# One electron, five equal stretches

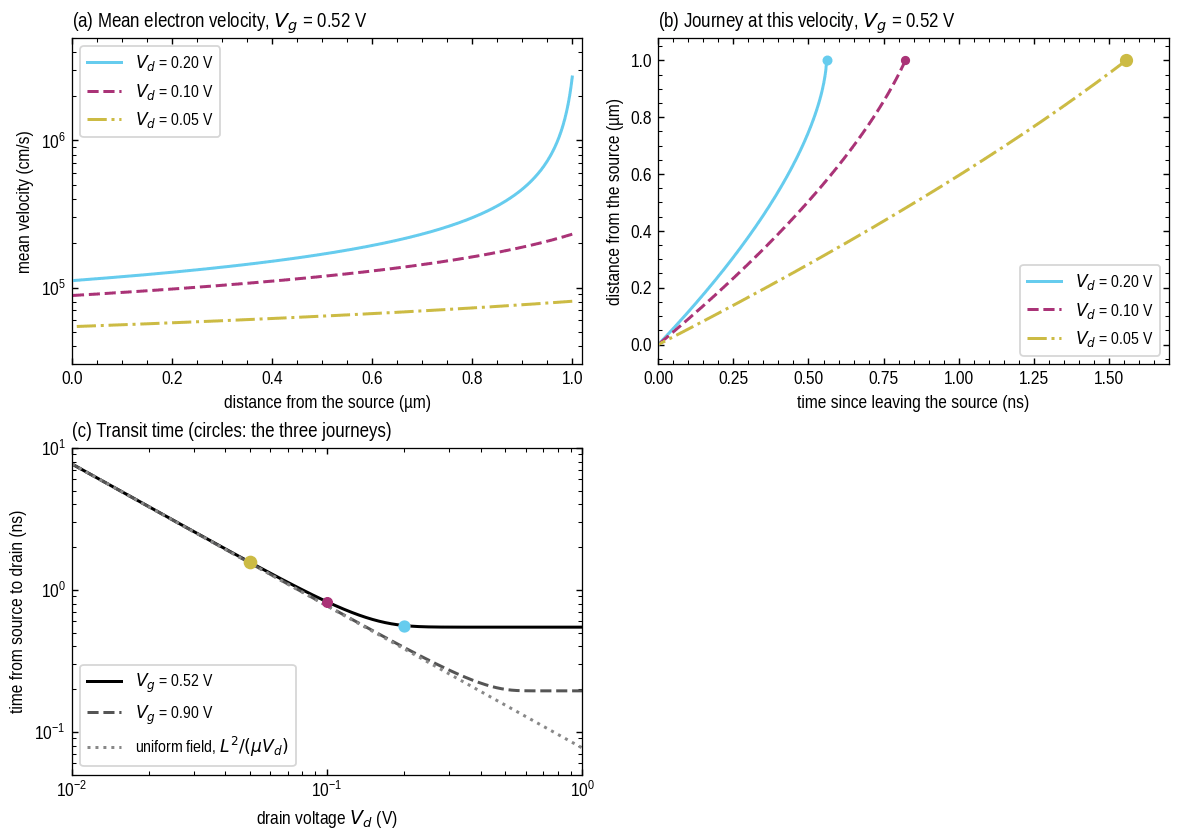

An electron enters a transistor channel 1 µm long and leaves at the drain. The channel is a 5 nm film, with properties close to silicon's, between two gates held at voltage $V_g$. The drain voltage $V_d$ keeps the current flowing. The curves come from a model in which the electrons' mobility is constant.

Real electrons zigzag with heat. Ours moves steadily at the mean velocity of the crowd, so its path is the one drawn in panel (b).

## Its timetable

Cut the channel into five equal stretches. In panel (b), go across from each height to the curve, then down to the time axis. Times can be read to about 0.01 ns, so the differences between them are good to about 0.02 ns.

| Stretch (µm) | Light blue: time at end (ns) | Time spent (ns) | Yellow: time at end (ns) | Time spent (ns) |
|---|---:|---:|---:|---:|
| 0 to 0.2 | 0.17 | 0.17 | 0.36 | 0.36 |
| 0.2 to 0.4 | 0.31 | 0.14 | 0.69 | 0.33 |
| 0.4 to 0.6 | 0.43 | 0.12 | 1.01 | 0.32 |
| 0.6 to 0.8 | 0.52 | 0.09 | 1.30 | 0.29 |
| 0.8 to 1.0 | 0.56 | 0.04 | 1.56 | 0.26 |

From yellow to light blue, the drain voltage is four times as large. If the field were uniform, every stretch would take a quarter of the time. Instead, the first stretch is crossed only about twice as fast ($0.36/0.17 \approx 2.1$), while the last is crossed roughly six times as fast. The extra voltage has gone mostly to the drain end.

## The times also count electrons

The current is steady, so the same number of electrons passes every point of the channel each nanosecond. A stretch that takes 0.17 ns to cross therefore holds 0.17 ns' worth of current. The "time spent" columns are a map of where the electrons are.

On the light blue journey, the first fifth of the channel holds $0.17/0.56 \approx 30\,\%$ of them, and the last fifth only about 7 %. On the yellow journey, the shares are 23 % and 17 %, much closer to an even spread.

Panel (a) takes this down to a single point. Where the electrons are sparse, they must move faster to carry the same current. So divide the light blue speed at the source by the light blue speed at the drain: the result is the fraction of the source's electron density (per area of film) that is left at the drain end. The logarithmic axis makes the drop easy to underestimate, so read both numbers before dividing.

That thinning explains where the voltage goes. A sparsely filled stretch conducts poorly, so it takes a large share of the voltage to push the common current through it.

## Why the sprint saves so little

Over the whole light blue journey, the average speed is

$$\frac{1\ \text{µm}}{0.56\ \text{ns}} \approx 1.8\ \text{µm/ns} = 1.8\times10^5\ \text{cm/s}.$$

Mark that height in panel (a). The electron starts at more than half this speed, and its final speed lies far above it. Yet the sprint hardly lifts the average, because it lasts so briefly. Even if the last fifth took no time at all, the journey would still need 0.52 ns.

Now find the light blue circle in panel (c) and follow the black curve to the right. Its height shows what a still larger drain voltage gains. The added voltage falls across the nearly empty end, where there is little time left to save, and the crowded part upstream hardly notices.

The dashed curve shows what does shorten the trip. A higher gate voltage fills the channel with more electrons, so the drain end empties only at a larger $V_d$. Until then, more drain voltage keeps speeding up the whole journey. Find where the dashed curve levels off, and compare its floor with the black one.

The exact times belong to the model. It leaves out quantum confinement, which matters in so thin a film, and its simple (Boltzmann) statistics overestimate the electron density near the film's surfaces at the source.

Run time: the run behind this took 0.05 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
